# Worked problem: composition of a Sn–Bi deposit with bismuth at its limiting current

In regular codeposition, diffusion sets the deposition rate of the nobler metal A. When A is at its limiting current, the less noble metal B takes the rest of the metal current, and the alloy composition follows from a charge balance.

## Problem

A flat cathode is plated in a model bath of dilute Bi(III) and Sn(II). The reactions are

$$\mathrm{Bi^{3+}+3e^-\to Bi},\qquad \mathrm{Sn^{2+}+2e^-\to Sn}.$$

Cathodic current densities count as positive. The premises are:

1. The state is steady and the current is uniform over the cathode.
2. Both ions cross an unstirred film of thickness $\delta$ by diffusion alone, with constant diffusion coefficients and no reaction in the film. Beyond it they have their bulk concentrations. The thickness does not depend on the current.
3. Bismuth is taken as the nobler metal, reduced so fast that its ion concentration at the cathode is zero.
4. A fixed fraction $\varepsilon$ of the total current density $i$ deposits metal. The remainder adds nothing to the deposit, and no metal redissolves.

The results belong to the model defined by these premises and by the assumed parameters in the table.

| Quantity | Value | Status |
|---|---|---|
| Bulk Bi(III) concentration $c_\mathrm{Bi}$ | 2 mol/m³ | given |
| Bulk Sn(II) concentration $c_\mathrm{Sn}$ | 400 mol/m³ | given |
| Total current density $i$ | 200 A/m² | given |
| Atomic mass $m_\mathrm{Bi}$ | 208.98 amu | given |
| Atomic mass $m_\mathrm{Sn}$ | 118.71 amu | given |
| Diffusion coefficient $D_\mathrm{Bi}$ | 5 × 10⁻¹⁰ m²/s | assumed |
| Diffusion coefficient $D_\mathrm{Sn}$ | 6 × 10⁻¹⁰ m²/s | assumed |
| Film thickness $\delta$ | 2.5 × 10⁻⁵ m | assumed |
| Metal current efficiency $\varepsilon$ | 0.95 | assumed |

The Faraday constant is $F$ = 96485 C/mol.

- **(a)** Find the limiting current density of bismuth.
- **(b)** Find the mole and mass fractions of Bi in the deposit.
- **(c)** Which current density gives 3 % Bi by mass?
- **(d)** What is the mole fraction at the original current if stirring halves $\delta$?
- **(e)** Which range of currents is compatible with the premises?

## Solution

### (a) Limiting current

Let $z$ be the distance from the cathode. Steady diffusion requires $d^2c/dz^2=0$, so the concentration rises linearly from its surface value $c_s$ to its bulk value $c_b$:

$$c(z)=c_s+(c_b-c_s)\frac{z}{\delta}.$$

By Fick's law the molar flux toward the cathode is $J=D(c_b-c_s)/\delta$. By Faraday's law an ion that takes $n$ electrons carries the partial current density $nFJ$. This is largest for $c_s=0$, which defines the limiting current density

$$i_L=\frac{nFDc_b}{\delta}.\tag{1}$$

Premise 3 puts bismuth at this limit:

$J_\mathrm{Bi}$ = (5 × 10⁻¹⁰ m²/s)(2 mol/m³)/(2.5 × 10⁻⁵ m) = 4.00 × 10⁻⁵ mol/(m² s),

$i_{L,\mathrm{Bi}}=3FJ_\mathrm{Bi}$ = **11.6 A/m²**.

### (b) Composition

The metal current density is $\varepsilon i$. Metal A takes $i_{LA}$, which leaves $\varepsilon i-i_{LA}$ for B. Dividing each partial current by its charge per mole gives the deposition fluxes

$$J_A=\frac{i_{LA}}{n_AF},\qquad J_B=\frac{\varepsilon i-i_{LA}}{n_BF}.$$

The mole fraction of A in the deposit is $J_A/(J_A+J_B)$, or

$$x_A=\frac{i_{LA}/n_A}{i_{LA}/n_A+(\varepsilon i-i_{LA})/n_B}.\tag{2}$$

Define $q=i_{LA}/(\varepsilon i)$, the share of the metal current carried by A. For equal valences, Eq. (2) reduces to $x_A=q$. For bismuth and tin, $n_A=3$ and $n_B=2$, so

$$x_\mathrm{Bi}=\frac{2i_{L,\mathrm{Bi}}}{3\varepsilon i-i_{L,\mathrm{Bi}}}=\frac{2q}{3-q}.\tag{3}$$

Here $\varepsilon i$ = 190 A/m² and $q$ = 0.0609. Tin takes 178.4 A/m², which corresponds to $J_\mathrm{Sn}$ = 9.25 × 10⁻⁴ mol/(m² s). Equation (3) gives $x_\mathrm{Bi}$ = **4.15 at.%**.

The equal-valence formula would overstate this by the factor $(3-q)/2$ = 1.47, because a Bi atom takes three electrons and a Sn atom takes two.

Weighting each mole fraction by the atomic mass gives the mass fraction

$$w_\mathrm{Bi}=\frac{x_\mathrm{Bi}m_\mathrm{Bi}}{x_\mathrm{Bi}m_\mathrm{Bi}+(1-x_\mathrm{Bi})m_\mathrm{Sn}},\tag{4}$$

so $w_\mathrm{Bi}$ = **7.08 % by mass**.

### (c) Current for a target composition

Inverting Eq. (4) converts the target mass fraction $w^*$ to a mole fraction:

$$x^*=\frac{w^*/m_\mathrm{Bi}}{w^*/m_\mathrm{Bi}+(1-w^*)/m_\mathrm{Sn}}.$$

This gives $x^*$ = 1.73 at.%. Solving Eq. (3) for the current yields

$$i^*=\frac{i_{L,\mathrm{Bi}}}{\varepsilon}\,\frac{2+x^*}{3x^*},$$

so $i^*$ = (11.58 A/m²)/0.95 × 38.95 = **475 A/m²**. The higher current deposits more tin while the bismuth flux stays fixed.

### (d) Stronger stirring

By Eq. (1), halving $\delta$ doubles $i_{L,\mathrm{Bi}}$ and hence $q$. In terms of the original $q$, Eq. (3) becomes $x_\mathrm{Bi}=4q/(3-2q)$ = **8.47 at.%**.

Since $q\propto c_\mathrm{Bi}/(\delta i)$, doubling the current or halving the Bi(III) concentration restores the original composition.

### (e) Range of validity

The tin current cannot be negative, by premise 4. Nor can it exceed its own limit from Eq. (1), $i_{L,\mathrm{Sn}}=2FD_\mathrm{Sn}c_\mathrm{Sn}/\delta$ = 1853 A/m². The premises therefore require

$$i_{L,\mathrm{Bi}}\le\varepsilon i\le i_{L,\mathrm{Bi}}+i_{L,\mathrm{Sn}},$$

which places $i$ between **12.2 A/m²** and **1962 A/m²**. The currents in (b) and (c) lie inside this range. In (d) both bounds double, and the current still lies between them.

At the lower bound the deposit is pure bismuth. As the current rises, $x_\mathrm{Bi}$ falls monotonically. At the upper bound both metals are diffusion limited, and it reaches

$$x_\mathrm{min}=\frac{D_\mathrm{Bi}c_\mathrm{Bi}}{D_\mathrm{Bi}c_\mathrm{Bi}+D_\mathrm{Sn}c_\mathrm{Sn}}.$$

This minimum is independent of $\delta$ and equals 0.415 at.% for the model bath.

The mole fraction $x_\mathrm{Bi}$ is plotted against the total current density over the allowed range, for $\delta$ = 2.5 × 10⁻⁵ m, $\varepsilon$ = 0.95 and the bulk concentrations in the table. It falls from pure bismuth to $x_\mathrm{min}$, nearly as $1/i$ once tin carries most of the metal current. The equal-valence formula $x_\mathrm{Bi}=q$ agrees with Eq. (3) only at the lower bound and lies above it by a factor that approaches 3/2 at high currents.

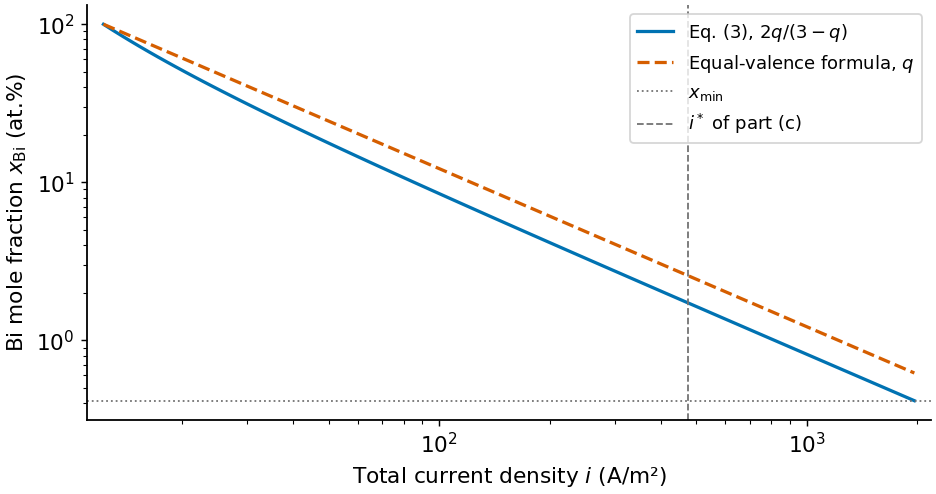

